\section*{Spectra of $q$-deformed oscillators and anharmonicity}

A $q$-deformed oscillator is a ladder of states whose raising and lowering operators obey a commutation rule with one adjustable parameter $q$. The parameter makes the level spacing depend on the level. We derive the spectra for two such rules, the Arik--Coon rule and the symmetric rule, and compare them with the spectrum of a model transmon circuit.

\subsection*{1. Premises and the general spectrum}

\textbf{Premise 1.} There is one mode, with orthonormal states $|n\rangle$, $n=0,1,2,\dots$, and the ladder of these states may be finite or infinite. The number operator $N$ counts the identical quanta in the mode: $N|n\rangle=n|n\rangle$.

\textbf{Premise 2.} A lowering operator $a$ and its adjoint, the raising operator $a^\dagger$, satisfy
\begin{equation}
N a^\dagger-a^\dagger N=a^\dagger,\qquad a|0\rangle=0 ,
\label{eq:ladder}
\end{equation}
and every state is reached from $|0\rangle$ by repeated application of $a^\dagger$.

Applying the first relation to $|n\rangle$ gives $Na^\dagger|n\rangle=(n+1)a^\dagger|n\rangle$, so $a^\dagger|n\rangle$ is a multiple of $|n+1\rangle$. We choose the phases of the states so that this multiple is real and non-negative, and we call its square $[n+1]$. Taking the adjoint fixes the action of $a$:
\begin{equation}
a^\dagger|n\rangle=\sqrt{[n+1]}\,|n+1\rangle,\qquad
a|n\rangle=\sqrt{[n]}\,|n-1\rangle,\qquad [0]=0 .
\label{eq:action}
\end{equation}
The symbol $[n]$ is the deformed number. Applying the two operators in succession gives
\begin{equation}
a^\dagger a=[N],\qquad aa^\dagger=[N+1],
\label{eq:products}
\end{equation}
where $[N]$ multiplies $|n\rangle$ by $[n]$. Since $[n]$ is the squared norm of $a|n\rangle$, it cannot be negative on any state of the ladder. If $[p]=0$ for a positive integer $p$, then $a^\dagger|p-1\rangle=0$ and the mode holds at most $p-1$ quanta. The deformed number thus sets the occupation rule: bosons have $[n]=n$ and no upper limit, while fermions have $[1]=1$ and $[2]=0$.

\textbf{Premise 3.} The Hamiltonian is $H=\hbar\omega(P^2+Q^2)/2$, with $\omega>0$, $Q=(a+a^\dagger)/\sqrt2$ and $P=i(a^\dagger-a)/\sqrt2$.

The terms $a^2$ and $a^{\dagger2}$ cancel between $P^2$ and $Q^2$, which leaves $H=\hbar\omega(a^\dagger a+aa^\dagger)/2$. By Eq.~\eqref{eq:products} this operator is diagonal, with eigenvalues
\begin{equation}
E_n=\frac{\hbar\omega}{2}\bigl([n]+[n+1]\bigr).
\label{eq:En}
\end{equation}
For $[n]=n$ this is the harmonic ladder $\hbar\omega(n+\tfrac12)$.

\subsection*{2. Measures of anharmonicity}

With $h=2\pi\hbar$, we define the transition frequencies $f_n$, the anharmonicities $\alpha_n$ and their ratio $R$ by
\begin{equation}
f_n=\frac{E_{n+1}-E_n}{h},\qquad \alpha_n=f_n-f_{n+1},\qquad R=\frac{\alpha_1}{\alpha_0}.
\label{eq:defs}
\end{equation}
In this sign convention $\alpha_n$ is positive when the spacing shrinks up the ladder. We also write $\nu=n+\tfrac12$ and expand each closed form for $E_n$ about $\nu=0$:
\begin{equation}
E_n=\mathrm{const}+\hbar\omega_e\left(\nu-x_e\nu^2+y_e\nu^3+\dots\right).
\label{eq:dunham}
\end{equation}
This defines the frequency $\omega_e$ and the quadratic and cubic anharmonicity constants $x_e$ and $y_e$.

A step from $n$ to $n+1$ raises $\nu^2$ by $2(n+1)$ and $\nu^3$ by $3(n+1)^2+\tfrac14$. Taking a second difference, the terms written in Eq.~\eqref{eq:dunham} give
\begin{equation}
\alpha_n=\frac{\omega_e}{2\pi}\bigl(2x_e-3y_e(2n+3)\bigr).
\label{eq:alphagen}
\end{equation}
A purely quadratic correction therefore has $R=1$, and a purely cubic one has $R=5/3$. The ratio $R$ can thus distinguish two ladders that share the same $f_0$ and $\alpha_0$.

\subsection*{3. The Arik--Coon oscillator}

The Arik--Coon rule, for real $q$, is
\begin{equation}
aa^\dagger-q\,a^\dagger a=1 .
\label{eq:ACrule}
\end{equation}
It is the boson commutator at $q=1$ and the fermion anticommutator at $q=-1$. Acting on $|n\rangle$, it becomes the recurrence $[n+1]=1+q[n]$. Starting from $[0]=0$, the recurrence gives $[1]=1$, $[2]=1+q$ and in general the geometric sum
\begin{equation}
[n]=1+q+\dots+q^{n-1}=\frac{1-q^n}{1-q}.
\label{eq:ACnumber}
\end{equation}
From here on we take $0<q<1$. Then $[n]>0$ for all $n\ge1$, so the ladder is infinite. Substitution in Eq.~\eqref{eq:En} gives
\begin{equation}
E_n=\frac{\hbar\omega}{1-q}\left(1-\frac{1+q}{2}\,q^n\right).
\label{eq:ACE}
\end{equation}
Since $q^n-q^{n+1}=(1-q)q^n$, the differences in Eq.~\eqref{eq:defs} are
\begin{equation}
f_n=\frac{\omega}{2\pi}\,\frac{1+q}{2}\,q^n,\qquad \alpha_n=(1-q)f_n,\qquad R=q .
\label{eq:ACf}
\end{equation}
Each transition frequency is $q$ times the one below it.

\textbf{The spectrum is bounded.} As $n$ grows, $q^n$ falls to zero and the levels rise towards a ceiling $E_\infty$. With $E_0=\hbar\omega/2$,
\begin{equation}
E_\infty=\frac{\hbar\omega}{1-q},\qquad
E_\infty-E_0=\frac{hf_0}{1-q}=\frac{hf_0^2}{\alpha_0}.
\label{eq:ceiling}
\end{equation}
Infinitely many levels therefore lie in a finite energy interval.

\textbf{The first correction is quadratic.} Put $q=e^{-s}$ with $s>0$. Then $(1+q)/2=q^{1/2}\cosh(s/2)$, and Eq.~\eqref{eq:ACE} becomes
\begin{equation}
E_n=\frac{\hbar\omega}{1-e^{-s}}\left(1-\cosh\frac{s}{2}\;e^{-s\nu}\right).
\label{eq:ACexp}
\end{equation}
We insert $e^{-s\nu}=1-s\nu+s^2\nu^2/2-s^3\nu^3/6+\dots$ and factor out the coefficient of $\nu$. Comparison with Eq.~\eqref{eq:dunham} gives
\begin{equation}
\omega_e=\omega\,\frac{s\cosh(s/2)}{1-e^{-s}},\qquad x_e=\frac{s}{2},\qquad y_e=\frac{s^2}{6}=\frac23x_e^2 .
\label{eq:ACconst}
\end{equation}
Finally, expanding $s=-\ln\bigl(1-(1-q)\bigr)$ in powers of $1-q$ yields
\begin{equation}
x_e=-\frac12\ln q=\frac{1-q}{2}+\frac{(1-q)^2}{4}+\dots
\label{eq:ACxe}
\end{equation}
Thus $x_e=(1-q)/2$ to first order in $1-q$. The cubic term of the spectrum has $s\nu/3$ times the magnitude of the quadratic term, so stopping at the quadratic term requires $s\nu\ll1$.

\subsection*{4. The symmetric oscillator}

The symmetric rule is
\begin{equation}
aa^\dagger-q\,a^\dagger a=q^{-N},
\label{eq:Srule}
\end{equation}
and on $|n\rangle$ it gives $[n+1]=q[n]+q^{-n}$. With $[0]=0$ this recurrence fixes every $[n]$. Its solution is
\begin{equation}
[n]=\frac{q^n-q^{-n}}{q-q^{-1}},
\label{eq:Snumber}
\end{equation}
because the numerator of $[n+1]-q[n]$ is then $q^{1-n}-q^{-1-n}=q^{-n}(q-q^{-1})$. The name refers to the invariance of Eq.~\eqref{eq:Snumber} under $q\to1/q$. We take $q=e^{i\tau}$ with $0<\tau<\pi$, for which the deformed number is real:
\begin{equation}
[n]=\frac{\sin n\tau}{\sin\tau}.
\label{eq:Ssin}
\end{equation}

\textbf{Positivity restricts $\tau$.} Let $p$ be the smallest integer with $p\tau\ge\pi$. Then $\pi\le p\tau<\pi+\tau<2\pi$, so $[p]$ is zero if $p\tau=\pi$ and negative otherwise. A squared norm cannot be negative, so Eq.~\eqref{eq:Srule} holds on the whole ladder if and only if $\tau=\pi/p$ with an integer $p\ge2$. The ladder then closes after $p$ states. This is a generalised exclusion rule of at most $p-1$ quanta, with the fermion values of $[n]$ at $p=2$ and the boson values in the limit $p\to\infty$.

For any other $\tau$ we cut the ladder by setting $a^\dagger|p-1\rangle=0$. The rule then holds on all states below the top one, and we use the following results for the levels $n\le p-2$.

\textbf{The spectrum.} The sum-to-product and double-angle identities give
\begin{equation}
\sin n\tau+\sin(n+1)\tau=2\sin(\tau\nu)\cos\frac{\tau}{2},\qquad
\sin\tau=2\sin\frac{\tau}{2}\cos\frac{\tau}{2}.
\end{equation}
When these are inserted in Eq.~\eqref{eq:En}, the factor $2\cos(\tau/2)$ cancels and leaves
\begin{equation}
E_n=\hbar\omega\,\frac{\sin\bigl(\tau(n+\tfrac12)\bigr)}{2\sin(\tau/2)}.
\label{eq:SE}
\end{equation}
The difference of neighbouring sines is $2\cos\bigl((n+1)\tau\bigr)\sin(\tau/2)$, so
\begin{equation}
f_n=\frac{\omega}{2\pi}\cos\bigl((n+1)\tau\bigr).
\label{eq:Sf}
\end{equation}
The levels rise as long as $(n+1)\tau<\pi/2$. The difference of neighbouring cosines then gives
\begin{equation}
\alpha_n=\frac{\omega}{\pi}\sin\frac{\tau}{2}\,\sin\bigl((n+\tfrac32)\tau\bigr),\qquad
R=\frac{\sin(5\tau/2)}{\sin(3\tau/2)}.
\label{eq:Salpha}
\end{equation}

\textbf{The first correction is cubic.} Equation~\eqref{eq:SE} is odd in $\nu$, so its expansion contains no even powers. From $\sin\tau\nu=\tau\nu-\tau^3\nu^3/6+\dots$ we read off
\begin{equation}
\omega_e=\omega\,\frac{\tau}{2\sin(\tau/2)},\qquad x_e=0,\qquad y_e=-\frac{\tau^2}{6}.
\label{eq:Sconst}
\end{equation}
The fifth-power term has $\tau^2\nu^2/20$ times the magnitude of the cubic term, so the cubic form applies for $\tau\nu\ll1$. As $\tau\to0$, $R$ tends to $5/3$, in agreement with Eq.~\eqref{eq:alphagen}. In the same limit $\alpha_0/f_0$ approaches $3\tau^2/2$: the relative anharmonicity is of second order in $\tau$, whereas the Arik--Coon value $1-q$ is of first order in $s$.

\subsection*{5. The transmon ladder}

We model a transmon as a capacitance $C$ in parallel with a lossless Josephson junction, assuming a purely cosine junction energy and an offset charge $n_g=0$:
\begin{equation}
H_T=4E_Ck^2-E_J\cos\varphi,\qquad \varphi k-k\varphi=i .
\label{eq:HT}
\end{equation}
Here $k$ counts the Cooper pairs transferred across the junction and $\varphi$ is the phase difference across it. The Josephson energy is $E_J$, and the charging energy is $E_C=e^2/2C$, with $e$ the elementary charge.

To expand the low levels we take $\xi=\sqrt{2E_C/E_J}\ll1$, confine the motion to the well at $\varphi=0$ and treat $\varphi$ as an unbounded coordinate. Ordinary boson operators, with $bb^\dagger-b^\dagger b=1$, reproduce the commutator in Eq.~\eqref{eq:HT} through
\begin{equation}
\varphi=\sqrt{\xi}\,X,\qquad X=b+b^\dagger,\qquad k=\frac{i(b^\dagger-b)}{2\sqrt{\xi}} .
\end{equation}
Expanding the cosine and using $E_J=2E_C/\xi^2$ gives
\begin{equation}
H_T=-E_J+E_C\left(\frac{4}{\xi}\bigl(b^\dagger b+\tfrac12\bigr)-\frac{X^4}{12}+\frac{\xi X^6}{360}-\dots\right).
\label{eq:HTexp}
\end{equation}
In this section $|n\rangle$ denotes the eigenstates of $b^\dagger b$. They have $\langle\varphi^2\rangle=2\xi\nu$, so the premise of small phase excursions is $\xi\nu\ll1$.

The unperturbed levels are non-degenerate, with spacing $4E_C/\xi$, so Rayleigh--Schr\"odinger perturbation theory applies. To reach order $\xi E_C$ we need $X^4$ to second order and $X^6$ to first order. Repeated use of $X|n\rangle=\sqrt{n+1}\,|n+1\rangle+\sqrt n\,|n-1\rangle$ gives
\begin{equation}
\begin{aligned}
X^2|n\rangle={}&\sqrt{(n+1)(n+2)}\,|n+2\rangle+(2n+1)|n\rangle+\sqrt{n(n-1)}\,|n-2\rangle,\\
X^3|n\rangle={}&\sqrt{(n+1)(n+2)(n+3)}\,|n+3\rangle+3(n+1)^{3/2}|n+1\rangle\\
&+3n^{3/2}|n-1\rangle+\sqrt{n(n-1)(n-2)}\,|n-3\rangle .
\end{aligned}
\end{equation}
The squared norms of these two vectors are the diagonal elements
\begin{equation}
\langle n|X^4|n\rangle=6\nu^2+\tfrac32,\qquad \langle n|X^6|n\rangle=20\nu^3+25\nu .
\label{eq:diag}
\end{equation}
The overlaps of $X^2|n\rangle$ with $X^2|n+2\rangle$ and $X^2|n+4\rangle$ are the off-diagonal elements
\begin{equation}
\begin{aligned}
\langle n+2|X^4|n\rangle&=(4n+6)\sqrt{(n+1)(n+2)},\\
\langle n+4|X^4|n\rangle&=\sqrt{(n+1)(n+2)(n+3)(n+4)} .
\end{aligned}
\end{equation}
The downward elements follow on replacing $n$ by $n-2$ and $n-4$, respectively. The second-order sum is then
\begin{equation}
\begin{aligned}
\sum_{m\ne n}\frac{|\langle m|X^4|n\rangle|^2}{n-m}
={}&\frac{(4n-2)^2n(n-1)-(4n+6)^2(n+1)(n+2)}{2}\\
&+\frac{n(n-1)(n-2)(n-3)-(n+1)(n+2)(n+3)(n+4)}{4}\\
={}&-(68\nu^3+67\nu).
\end{aligned}
\end{equation}
It enters the energy multiplied by $(E_C/12)^2/(4E_C/\xi)=\xi E_C/576$. Adding the first-order terms from Eq.~\eqref{eq:diag} gives, through order $\xi E_C$,
\begin{equation}
E_n=-E_J+E_C\left(\frac{4\nu}{\xi}-\frac{\nu^2}{2}-\frac18-\xi\Bigl(\frac{\nu^3}{16}+\frac{3\nu}{64}\Bigr)\right).
\label{eq:TE}
\end{equation}
To the same order, its differences are
\begin{equation}
\begin{aligned}
hf_n&=E_C\left(\frac4\xi-(n+1)-\frac{\xi}{16}\bigl(3(n+1)^2+1\bigr)\right),\\
h\alpha_n&=E_C\left(1+\frac{3\xi}{16}(2n+3)\right).
\end{aligned}
\label{eq:Tf}
\end{equation}
The leading behaviour in $\xi$ is therefore
\begin{equation}
x_e\simeq\frac{\xi}{8},\qquad y_e\simeq-\frac{\xi^2}{64}=-x_e^2,\qquad R\simeq1+\frac{3\xi}{8}.
\label{eq:Tconst}
\end{equation}
The Arik--Coon ladder reproduces this quadratic constant when $s=\xi/4$, but its cubic constant $+\tfrac23x_e^2$ has the opposite sign. The symmetric ladder has a cubic constant of the same sign as the transmon's, but no quadratic term. Neither rule reproduces both constants.

\subsection*{6. Numerical illustration: an aluminium transmon}

Take an aluminium transmon with given frequency $f_0=5$~GHz and anharmonicity $\alpha_0=250$~MHz, so that $\rho=\alpha_0/f_0=0.050$. Each ladder has two parameters, which these two inputs fix. The higher transitions are then predictions of the respective model.

\textbf{Arik--Coon ladder.} Equation~\eqref{eq:ACf} gives $q=1-\rho=0.95$ and $\omega/2\pi=2f_0/(1+q)=5.128$~GHz. Equation~\eqref{eq:ACxe} gives $x_e=0.0256$, against the first-order value $(1-q)/2=0.0250$. By Eq.~\eqref{eq:ceiling}, the ceiling lies at $(E_\infty-E_0)/h=100$~GHz.

\textbf{Symmetric ladder.} Equation~\eqref{eq:Sf} requires $\cos2\tau=(1-\rho)\cos\tau$, which is a quadratic equation in $\cos\tau$. The root with $f_0>0$ is
\begin{equation}
\cos\tau=\frac{1-\rho+\sqrt{(1-\rho)^2+8}}{4}.
\end{equation}
Hence $\tau=0.1823$ and $\omega/2\pi=f_0/\cos\tau=5.084$~GHz. Since $\pi/\tau=17.23$ is not an integer, we use the cut ladder, valid for $n\le16$. The nearest closed ladder has 17 states and would give $\alpha_0=256.9$~MHz at the same $f_0$.

\textbf{Cosine model, series.} Dividing $\alpha_0$ by $f_0$ in Eq.~\eqref{eq:Tf} gives
\begin{equation}
(9+4\rho)\,\xi^2+16(1+\rho)\,\xi-64\rho=0 .
\end{equation}
The positive root is $\xi=0.1739$, and the given $\alpha_0$ then fixes $E_C/h=227.7$~MHz.

\textbf{Cosine model, diagonalised.} To dispense with the expansion in $\xi$, we take wavefunctions of period $2\pi$ in $\varphi$, so that $k$ has integer eigenvalues. The operators $e^{\pm i\varphi}$ shift $k$ by one. In this basis $H_T$ has diagonal elements $4E_Ck^2$ and elements $-E_J/2$ between neighbouring values of $k$. We diagonalise this matrix for $|k|\le15$ and adjust both energies to the given $f_0$ and $\alpha_0$, which yields $E_C/h=223.1$~MHz and $E_J/h=15.35$~GHz. Extending the basis to $|k|\le20$ leaves the tabulated digits unchanged.

\begin{center}
\begin{tabular}{lcccc}
\hline
Model & $f_2$ (GHz) & $f_3$ (GHz) & $\alpha_1$ (MHz) & $R$\\
\hline
Arik--Coon & 4.5125 & 4.2869 & 237.5 & 0.950\\
Symmetric & 4.3426 & 3.7912 & 407.4 & 1.630\\
Cosine, series & 4.4851 & 4.2054 & 264.9 & 1.059\\
Cosine, diagonalised & 4.4756 & 4.1628 & 274.4 & 1.097\\
\hline
\end{tabular}
\end{center}

For both $f_2$ and $f_3$ the diagonalised cosine model lies between the two deformed ladders, and closer to the Arik--Coon one. For $f_2$, the transition from level 2 to level 3, the Arik--Coon value is too high by 37~MHz and the symmetric value is too low by 133~MHz. The series is too high by 10~MHz. The anharmonicity of the cosine model grows from the first step to the second ($R>1$), while that of the Arik--Coon ladder shrinks ($R<1$), in line with the opposite signs of their cubic constants.

The two deformed ladders are compared with the cosine model in the figure through their anharmonicities $\alpha_n$, all fitted to $f_0=5$~GHz and $\alpha_0=250$~MHz, with the formulas drawn as continuous curves through the integer values of $n$. The diagonalised cosine model rises to $\alpha_2=313$~MHz, a trend that the series follows but underestimates. The Arik--Coon ladder moves the opposite way, to 226~MHz, while the symmetric ladder rises far too steeply, to 551~MHz.

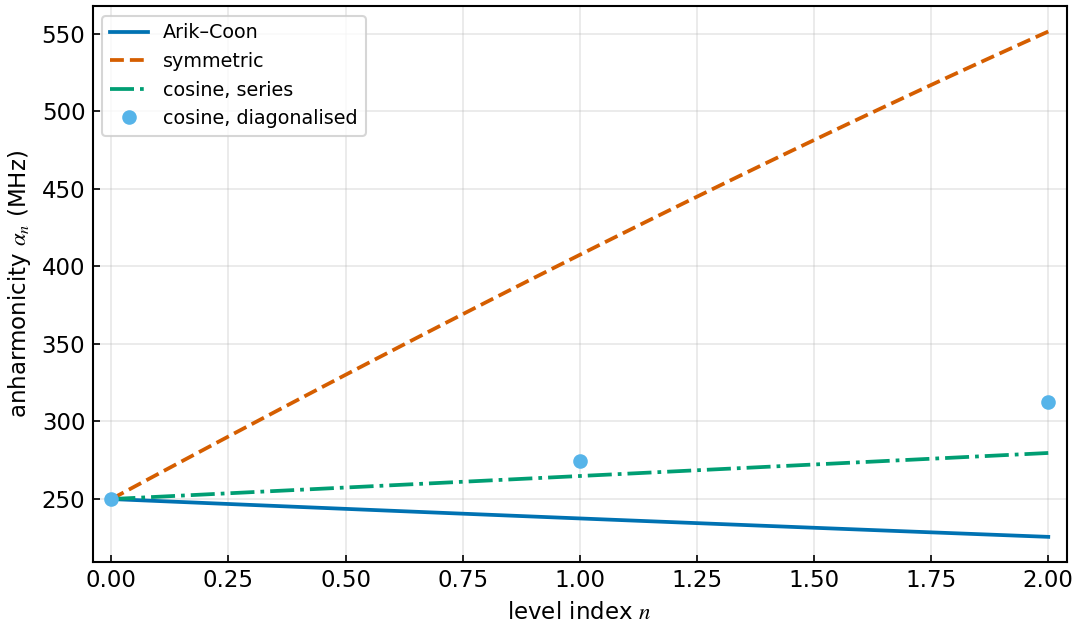

The Arik--Coon ceiling of 100~GHz exceeds the full depth of the cosine well, $2E_J/h=30.7$~GHz. Moreover, $H_T\ge4E_Ck^2-E_J$, so by the min--max principle the eigenvalues of $H_T$ grow without bound. The ceiling is therefore a property of the deformed algebra that the circuit model does not share.